\section*{Spontaneous collapse under an inverse-power surface force}

\subsection*{The model and the result}

A rigid plate hangs parallel to a fixed substrate on a linear spring of stiffness $k$. The gap between the two surfaces is $d$. The spring is relaxed at $d=g$, so $g$ is the rest gap, and the travel toward the substrate is $g-d$. A surface force of magnitude $C/d^n$, with $C>0$ and real $n>0$, pulls the plate toward the substrate. No voltage is applied. Counted positive when it opens the gap, the net force is
\begin{equation}
F(d)=k(g-d)-\frac{C}{d^n},\qquad 0<d\le g .
\label{eq:force}
\end{equation}
Collapse means that the plate runs toward $d=0$ without coming to rest at a finite gap. Two statements are to be proved. First, when $C$ is raised slowly from zero, the plate loses its equilibrium at the gap $d_*$ and travel $g-d_*$ given by
\begin{equation}
d_*=\frac{n g}{n+1},\qquad g-d_*=\frac{g}{n+1}.
\label{eq:travel}
\end{equation}
Second, a stable equilibrium exists if and only if
\begin{equation}
k>k_c,\qquad k_c=\frac{C\,(n+1)^{n+1}}{n^n g^{n+1}} .
\label{eq:kc}
\end{equation}
The first derivation follows the equilibria with an energy function. The second uses an inequality and the direction of motion, and needs neither an energy nor a derivative of the force.

\subsection*{Derivation 1: energy and its curvature}

\textbf{Step 1: the energy.} Let $U(d)$ be the potential energy whose negative derivative is the net force, $F=-U'$. For $n\ne1$,
\begin{equation}
U(d)=\frac{k}{2}(g-d)^2-\frac{C}{(n-1)d^{\,n-1}} ,
\label{eq:energy}
\end{equation}
and for $n=1$ the last term is replaced by $+C\ln(d/g)$. In both cases
\begin{equation}
U'(d)=-k(g-d)+\frac{C}{d^n},\qquad
U''(d)=k-\frac{nC}{d^{n+1}} .
\label{eq:derivatives}
\end{equation}

\textbf{Step 2: stability of an equilibrium.} An equilibrium satisfies $U'=0$, hence $C/d^n=k(g-d)$. Inserting this into $U''$ removes $C$:
\begin{equation}
U''(d)=k-\frac{nk(g-d)}{d}
=\frac{k\,[(n+1)d-ng]}{d}.
\label{eq:curvature}
\end{equation}
The curvature is positive for $d>d_*$ and negative for $d<d_*$. An equilibrium with travel below $g/(n+1)$ is therefore a local minimum of the energy and is stable. An equilibrium with larger travel is a local maximum and is unstable.

\textbf{Step 3: the load that holds a given gap.} Solving $U'=0$ for the force coefficient gives the value of $C$ that balances the spring at gap $d$:
\begin{equation}
C_{\rm eq}(d)=k(g-d)d^n .
\label{eq:load}
\end{equation}
Its derivative is
\begin{equation}
C_{\rm eq}'(d)=k d^{\,n-1}[ng-(n+1)d] .
\label{eq:loadslope}
\end{equation}
As the gap shrinks from $g$ to $d_*$, the balancing coefficient rises from zero to a maximum. As the gap shrinks further from $d_*$ to zero, it falls back to zero. The maximum is
\begin{equation}
C_{\max}=k\,\frac{g}{n+1}\left(\frac{ng}{n+1}\right)^n
=\frac{k\,n^n g^{n+1}}{(n+1)^{n+1}} .
\label{eq:cmax}
\end{equation}

\textbf{Step 4: the threshold.} For $0<C<C_{\max}$ there are two equilibria, one on each side of $d_*$. By Step 2 the one with the larger gap is stable. As $C$ rises slowly, the plate follows this stable equilibrium from $g$ down to $d_*$, where the two equilibria merge. This proves equation~\eqref{eq:travel}. For $C>C_{\max}$ the net force has no zero. It is negative at $d=g$ and continuous, so it is negative at every gap, and the plate collapses.

At $C=C_{\max}$ the single equilibrium is not stable: on both sides of $d_*$ the actual coefficient exceeds $C_{\rm eq}(d)$, so a plate displaced slightly inward is pulled further inward. A stable equilibrium thus requires $C<C_{\max}$, and solving this inequality for $k$ gives equation~\eqref{eq:kc}.

The gap $d$, in units of the rest gap $g$, is the horizontal axis of the figure, and the balancing coefficient $C_{\rm eq}(d)$ is plotted in units of $kg^{n+1}$ for $n=1$, 2 and 3. Each curve peaks at $d_*$, which moves from $g/2$ through $2g/3$ to $3g/4$, so a larger $n$ leaves less travel before collapse. The equilibria to the right of a peak are stable and those to its left are unstable.

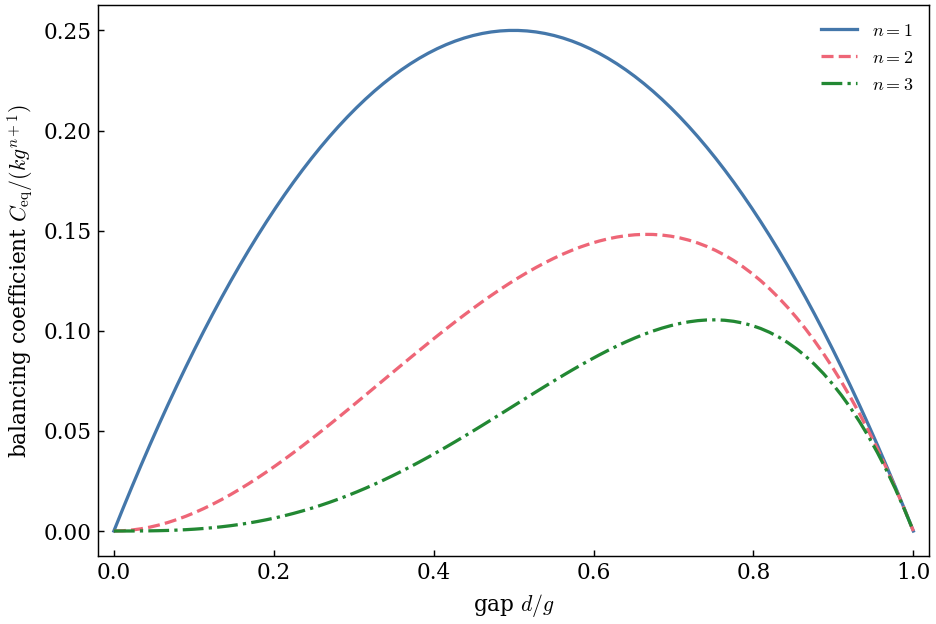

\subsection*{Derivation 2: an inequality and a one-way barrier}

\textbf{Step 1: a bound on the spring's advantage.} Multiplying equation~\eqref{eq:force} by the positive factor $d^n$ gives
\begin{equation}
d^nF(d)=k(g-d)d^n-C .
\label{eq:signed}
\end{equation}
The sign of the force is thus decided by the product $(g-d)d^n$. The weighted inequality of arithmetic and geometric means states, for $a,b\ge0$ and $n>0$,
\begin{equation}
a^{1/(n+1)}\,b^{\,n/(n+1)}\le\frac{a+nb}{n+1},
\label{eq:amgm}
\end{equation}
with equality if and only if $a=b$. Set $a=g-d$ and $b=d/n$. Then $a+nb=g$, which does not depend on $d$. Raising both sides to the power $n+1$ and multiplying by $n^n$ gives
\begin{equation}
(g-d)d^n\le n^n\left(\frac{g}{n+1}\right)^{n+1}\equiv M .
\label{eq:bound}
\end{equation}
Equality requires $g-d=d/n$, which means $d=ng/(n+1)=d_*$.

\textbf{Step 2: the equation of motion.} Let damping dominate inertia, so that the plate obeys
\begin{equation}
b_d(d)\,\dot d=F(d),
\label{eq:overdamped}
\end{equation}
where the damping coefficient $b_d(d)$ is positive and smooth for $d>0$. The velocity then has the sign of the force. The plate starts at $d=g$, where $F=-C/g^n<0$, so it first moves inward.

\textbf{Step 3: a weak spring.} Let $kM<C$. By equations~\eqref{eq:signed} and~\eqref{eq:bound}, $F<0$ at every gap. On any interval $d_1\le d\le g$ with $d_1>0$, the inward speed is continuous and positive, so it has a positive minimum. The plate therefore reaches every chosen $d_1$ in a finite time. This is collapse.

\textbf{Step 4: a stiff spring.} Let $kM>C$. At $d_*$ the bound is attained, so $F(d_*)>0$ and the plate would be pushed outward there. A plate that comes from larger gaps cannot cross this point. It cannot reverse either, because a first-order equation whose right-hand side is a smooth function of the gap alone has no solution that passes through a zero of the velocity. The gap thus decreases steadily, stays above $d_*$, and approaches a limit $d_s$ with $F(d_s)=0$ and $d_*<d_s<g$. The force is negative above $d_s$ and positive at $d_*$. Between $d_*$ and $g$ there is no second zero: for fixed $a+nb=g$, the product in equation~\eqref{eq:bound} falls steadily as $a$ and $b$ move apart, so it takes the value $C/k$ once on this side. The force hence points toward $d_s$ from both sides, and the equilibrium is stable.

\textbf{Step 5: the threshold.} The condition $kM>C$ is $k>C/M$, which is equation~\eqref{eq:kc}. When $C$ rises toward $kM$, the product $(g-d_s)d_s^n=C/k$ rises toward its bound $M$. The bound is attained at $d_*$ alone, so $d_s$ tends to $d_*$ and the travel tends to $g/(n+1)$. This is equation~\eqref{eq:travel}.

\subsection*{What each route assumes}

\textbf{Both routes.} The plate is rigid and stays parallel, the spring is linear, and $C/d^n$ is the one surface force. It holds with constant $C$ at all gaps that the argument uses. Weight and other loads are left out.

\textbf{Derivation 1.} The force is the derivative of an energy, and $C$ rises so slowly that the plate stays at its local energy minimum. No disturbance lifts it over the neighbouring maximum. No damping law is needed.

\textbf{Derivation 2.} Damping dominates inertia, and the plate starts at the rest gap with the full value of $C$ already present. The load need not rise slowly, and no energy function is needed.

\textbf{A sudden start without damping.} This case satisfies neither set of premises, and its threshold differs. Take $n=2$ and release the plate at rest from $d=g$ with $C$ already present. With mass $m$ and speed $v$, the work done by both forces gives
\begin{equation}
\frac{mv^2}{2}=C\left(\frac1d-\frac1g\right)-\frac{k}{2}(g-d)^2 .
\label{eq:work}
\end{equation}
Write $u=(g-d)/g$ and $\lambda=C/(kg^3)$. The plate first stops where $u(1-u)=2\lambda$. The left side is at most $1/4$, so a stop followed by a return requires $\lambda<1/8$, or
\begin{equation}
k>\frac{8C}{g^3}.
\label{eq:dynamic}
\end{equation}
The static condition for $n=2$ is $k>27C/(4g^3)$. A spring between the two values has a stable equilibrium, yet the plate overshoots it and collapses.

\subsection*{A fixed-volume liquid bridge: why $n=2$}

A liquid bridge of fixed volume $V$ joins the plate and the substrate. It wets an area $A=V/d$ on each surface. Let $\gamma$ be the surface tension and $\theta$ the contact angle, equal on both surfaces, with $\cos\theta>0$. Wetting a unit area changes the solid's surface energy by $-\gamma\cos\theta$, by Young's law. The energy of the free liquid surface at the rim is left out of the model, and the contact line moves freely. The surface energy is then
\begin{equation}
E_s(d)=-2A\gamma\cos\theta=-\frac{2\gamma V\cos\theta}{d}.
\label{eq:bridgeenergy}
\end{equation}
It rises with the gap, so the bridge attracts the plate with the force
\begin{equation}
\frac{dE_s}{dd}=\frac{2\gamma V\cos\theta}{d^2},
\qquad C=2\gamma V\cos\theta .
\label{eq:bridgeforce}
\end{equation}
One power of $1/d$ comes from the pressure in the liquid and the other from the wetted area, which grows as the bridge is squeezed. With $n=2$, equilibrium is lost at a travel of one third of the rest gap, and the required stiffness is
\begin{equation}
k>k_c=\frac{27C}{4g^3}=\frac{27\,\gamma V\cos\theta}{2g^3}.
\label{eq:bridgekc}
\end{equation}

\subsection*{Worked example: a silicon plate on four beams}

\textbf{The bridge.} A square silicon plate of side 100~$\mu$m has a rest gap of 2~$\mu$m. A water bridge of volume 2000~$\mu$m$^3$ sits under its centre. The model liquid has an assumed surface tension of 0.07~N/m and an assumed $\cos\theta$ of 0.5. At the rest gap the attraction is 35~$\mu$N. Equation~\eqref{eq:bridgekc} gives a critical stiffness of 118~N/m.

At the critical gap $d_*=2g/3$ the wetted patch, taken as circular, has a radius of 21.9~$\mu$m. This is less than half the side of the plate, so the bridge has not reached the plate's edge and equation~\eqref{eq:bridgeforce} still applies.

\textbf{The modulus of the beams.} Four equal silicon beams carry the plate. Each runs along a $\langle100\rangle$ direction and is stressed along its length alone. With axial strain $e_1$ and equal lateral strains $e_2$, the zero lateral stress requires
\begin{equation}
C_{12}e_1+(C_{11}+C_{12})e_2=0 .
\label{eq:lateral}
\end{equation}
The axial stress is $C_{11}e_1+2C_{12}e_2$. Eliminating $e_2$ and dividing by $e_1$ gives Young's modulus:
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{eq:young}
\end{equation}
The compiled values $C_{11}=$ 165.64~GPa and $C_{12}=$ 63.94~GPa (Oses 2018, temperature not stated) give $E=$ 130~GPa.

\textbf{The stiffness of the beams.} Each beam has length $L$, width $w$ and thickness $t$, with $t$ along the motion. One end is clamped, and the rigid plate keeps the other end at zero slope. A transverse end force $P$ produces the bending moment $P(L/2-x)$ at distance $x$ from the clamp. In linear slender-beam theory, without shear or axial stretching, the end deflection is
\begin{equation}
\delta=\frac{P}{EI}\int_0^L\left(\frac L2-x\right)^2dx
=\frac{PL^3}{12EI},\qquad I=\frac{wt^3}{12}.
\label{eq:beam}
\end{equation}
Each beam contributes $P/\delta=Ewt^3/L^3$, and four in parallel give
\begin{equation}
k=\frac{4Ewt^3}{L^3}.
\label{eq:suspension}
\end{equation}
For $L=$ 50~$\mu$m, $w=$ 5~$\mu$m and $t=$ 2~$\mu$m, the stiffness is 166~N/m. It exceeds the critical value, so the model plate has a stable equilibrium.

\textbf{Where the plate rests.} With $u=(g-d)/g$ and $\lambda=C/(kg^3)$, the balance of forces reads
\begin{equation}
u(1-u)^2=\lambda .
\label{eq:cubic}
\end{equation}
Here $\lambda=$ 0.105. The root below $1/3$ is the stable one, and it gives a travel of 0.287~$\mu$m. The root between $1/3$ and 1 is unstable and lies at a travel of 1.14~$\mu$m. If the plate is pushed past this second point and released at rest, the bridge pulls it down.

Equation~\eqref{eq:curvature} with $n=2$ gives the stiffness against small displacements about the resting point:
\begin{equation}
k_{\rm eff}=k\,\frac{1-3u}{1-u}.
\label{eq:keff}
\end{equation}
Its value is 111~N/m, compared with 166~N/m without the bridge. It falls to zero at $u=1/3$, where the equilibrium is lost.

\textbf{Sudden formation of the bridge.} Equation~\eqref{eq:dynamic} requires 140~N/m for an undamped start from rest at the full gap. The suspension exceeds this value too, so the model plate also survives that start.

\subsection*{Design limits from the same condition}

Setting $k=k_c$ and solving for one quantity at a time, with the others held fixed, gives three limits:
\begin{equation}
g_{\min}=\left(\frac{27C}{4k}\right)^{1/3},\quad
V_{\max}=\frac{2kg^3}{27\gamma\cos\theta},\quad
L_{\max}=g\,t\left(\frac{16Ew}{27C}\right)^{1/3}.
\label{eq:limits}
\end{equation}
The gap must be larger than $g_{\min}$, and the volume and beam length must be smaller than $V_{\max}$ and $L_{\max}$. For the worked example they are:

\begin{center}
\begin{tabular}{lll}
Quantity & Chosen & Limit\\
\hline
Rest gap & 2~$\mu$m & above 1.78~$\mu$m\\
Bridge volume & 2000~$\mu$m$^3$ & below 2820~$\mu$m$^3$\\
Beam length & 50~$\mu$m & below 56.1~$\mu$m
\end{tabular}
\end{center}

These limits depend on the assumed surface tension and contact angle, so they belong to the model liquid. At fixed bridge volume, $k_c$ varies as $g^{-3}$: a rest gap smaller by 10 percent multiplies the required stiffness by 1.37. The longest permitted beam is proportional to the gap, because both $k$ and $k_c$ contain an inverse cube.